Notes: which spins live long in a (110) well?

Question and model

I want the lifetime of an electron spin lying in the plane of a (110) quantum well with a weak residual asymmetry. I treat a model well of the CdTe/CdMgTe kind, so the numbers below belong to the model.

Axes: x along [1-10], y along [00-1], z along the growth direction [110]. This set is right-handed. In the cubic axes X, Y, Z the bulk Dresselhaus term is

H = γ[σ_X k_X(k_Y² − k_Z²) + σ_Y k_Y(k_Z² − k_X²) + σ_Z k_Z(k_X² − k_Y²)].

The asymmetry enters through a Rashba term, H_R = α(k_y σ_x − k_x σ_y).

Inputs: width L = 10 nm, electron density n = 10¹¹ cm⁻², assumed γ = 40 eV Å³, assumed α = 0.1 meV nm and assumed scattering time τ = 0.2 ps. I also assume infinite barriers and the lowest subband, so κ = ⟨k_z²⟩ = π²/L². The electrons are degenerate and sit on a Fermi circle of radius k_F = √(2πn) = 0.0793 nm⁻¹.

The (110) field

I insert k_X = (k_z + k_x)/√2, k_Y = (k_z − k_x)/√2, k_Z = −k_y, and rotate σ in the same way. The result is

H = −(γ/2) k_x(k_z² − k_x² + 2k_y²) σ_z + (γ/2) k_z(k_z² − k_x² − 2k_y²) σ_x + 2γ k_x k_y k_z σ_y.

In the symmetric well ⟨k_z⟩ = ⟨k_z³⟩ = 0 by parity. The σ_x and σ_y terms drop out, leaving

H_D = −(γ/2) k_x(κ − k_x² + 2k_y²) σ_z.

This commutes with S_z. From here on I keep the part linear in k, H_D = −(β/2) k_x σ_z with β = γκ = 3.95 meV nm. On the Fermi circle, with ε = k_F²/κ, the cubic part multiplies the mean square of this field by (1 − ε/4)² + (3ε/4)² = 0.971.

WRONG ATTEMPT (the conclusion of this section is false)

H_D commutes with S_z, so spin is conserved under H_D. The Dresselhaus field therefore drops out of spin relaxation, and the Rashba field is all that can relax a spin, whatever its direction.

For a spin along x, the Rashba component that turns it is Ω_y = −2αk_x/ħ. Its mean square on the Fermi circle is 2α²k_F²/ħ². In the motional-narrowing regime the rate is this mean square times τ:

1/T_x = 2α²k_F²τ/ħ², so T_x = 17.2 ns.

I concluded that in-plane spins are long lived in the (110) well. WRONG.

The symptom

I set α = 0 and switch off scattering. The attempt then says that a spin population prepared along x stays there for ever. But an electron at angle φ on the Fermi circle precesses about z at the rate −βk_F cos φ/ħ. Averaging over the circle gives

S_x(t)/S_x(0) = ⟨cos(βk_F t cos φ/ħ)⟩ = J₀(βk_F t/ħ).

The first zero of J₀ is at 2.40, so the average x spin vanishes at t = 5.06 ps. A field that was supposed to have dropped out has removed the whole signal.

The faulty line

It is "H_D commutes with S_z, so spin is conserved under H_D". The premise protects one component. For another one,

[σ_x, H_D] = iβk_x σ_y,

which is nonzero for k_x ≠ 0. A field along z leaves a z spin alone and turns every spin in the plane.

Mended derivation

I write H_D + H_R = (ħ/2) Ω·σ, with

Ω = (1/ħ)(2αk_y, −2αk_x, −βk_x).

For elastic, isotropic scattering the spin S_k at wave vector k obeys

dS_k/dt = Ω × S_k − (S_k − S)/τ,

where S is the average over the circle. I take |Ω|τ ≪ 1; here βk_Fτ/ħ = 0.0951. Since ⟨Ω⟩ = 0, the first-order deviation is S_k − S = τ Ω × S. Averaging the equation then gives

dS/dt = τ⟨Ω × (Ω × S)⟩ = −τ[⟨Ω²⟩S − ⟨Ω(Ω·S)⟩].

Let ρ = 2α and G = k_F²τ/(2ħ²). With ⟨k_x²⟩ = ⟨k_y²⟩ = k_F²/2 and ⟨k_x k_y⟩ = 0, the components are

dS_x/dt = −G(β² + ρ²) S_x
dS_y/dt = −G[(β² + ρ²) S_y − βρ S_z]
dS_z/dt = −G[2ρ² S_z − βρ S_y].

The x spin is a mode by itself. The y and z spins are coupled, because Ω_y and Ω_z are both proportional to k_x. Diagonalising the pair gives

slow mode, along (0, ρ, β): rate Gρ²
fast mode, along (0, β, −ρ): rate G(β² + 2ρ²).

For α = 0 the slow mode is S_z and its rate is zero, as the commutator demands. The two in-plane rates are then both Gβ². So the symmetric (110) well conserves S_z and relaxes S_x and S_y.

For α ≠ 0 the slow axis tilts from z towards y by θ = arctan(ρ/β) = 2.90 degrees. A spin prepared along y has a fraction sin²θ = ρ²/(β² + ρ²) of its signal in the slow mode, here 0.256 percent. The rest decays at the fast rate.

Size of the error

Spin along x, wrong: T_x = 1/(Gρ²) = 1.72 × 10⁴ ps.
Spin along x, mended: T_x = 1/[G(β² + ρ²)] = 44.1 ps.
Fast mode in the y–z plane: 44.0 ps.
Slow mode, close to z: 17.2 ns.

The attempt overestimates the x lifetime by the factor

1 + (β/ρ)² = 1 + (γκ/2α)² = 391.

The weaker the asymmetry, the larger this factor. The long time that I had assigned to the x spin is the lifetime of the slow mode.

As the asymmetry weakens, the slow-mode lifetime, which the attempt gave to the x spin, keeps climbing, while the mended x lifetime levels off near 44.2 ps. Both lifetimes are plotted against α on logarithmic axes, with L = 10 nm, n = 10¹¹ cm⁻², γ = 40 eV Å³ and τ = 0.2 ps held fixed.

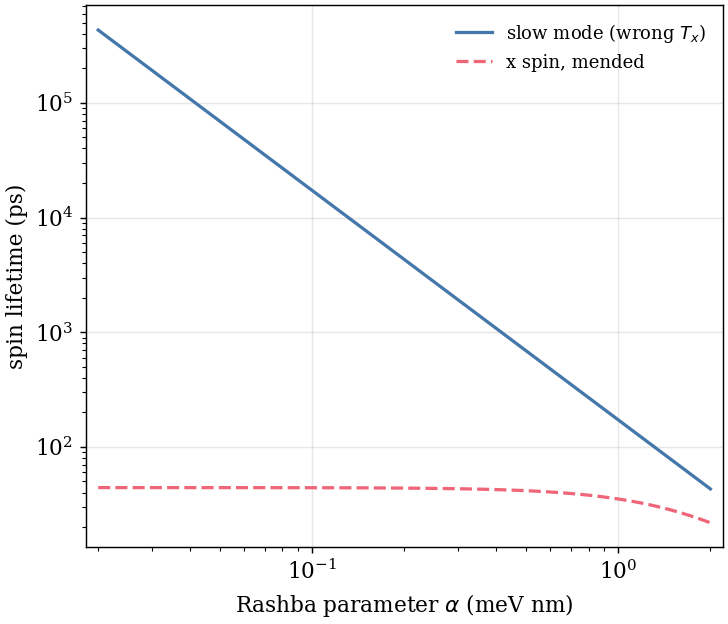

Where all three components can be protected

The [111] well shows what my conclusion would have needed. Take z along [111], x along [11-2] and y along [-110], and write k = k_z ẑ + q with q in the plane. To first order in q, the X component of the bulk field vector multiplying γσ is (2k_z²/3)(q_Y − q_Z), and the others follow cyclically. This vector is (2k_z²/√3) q × ẑ, so after averaging

H_D = (2γκ/√3)(k_y σ_x − k_x σ_y).

This has the Rashba form. A gate field that sets α = −2γκ/√3 cancels it, and to linear order in k no field is left to turn a spin of any direction. With the γ and κ used above, this needs α = −4.56 meV nm.

In the (110) well no choice of α does this: H_D lies along σ_z and H_R has no σ_z part. The rate of the x spin, G(β² + 4α²), is smallest at α = 0, where it is still Gβ².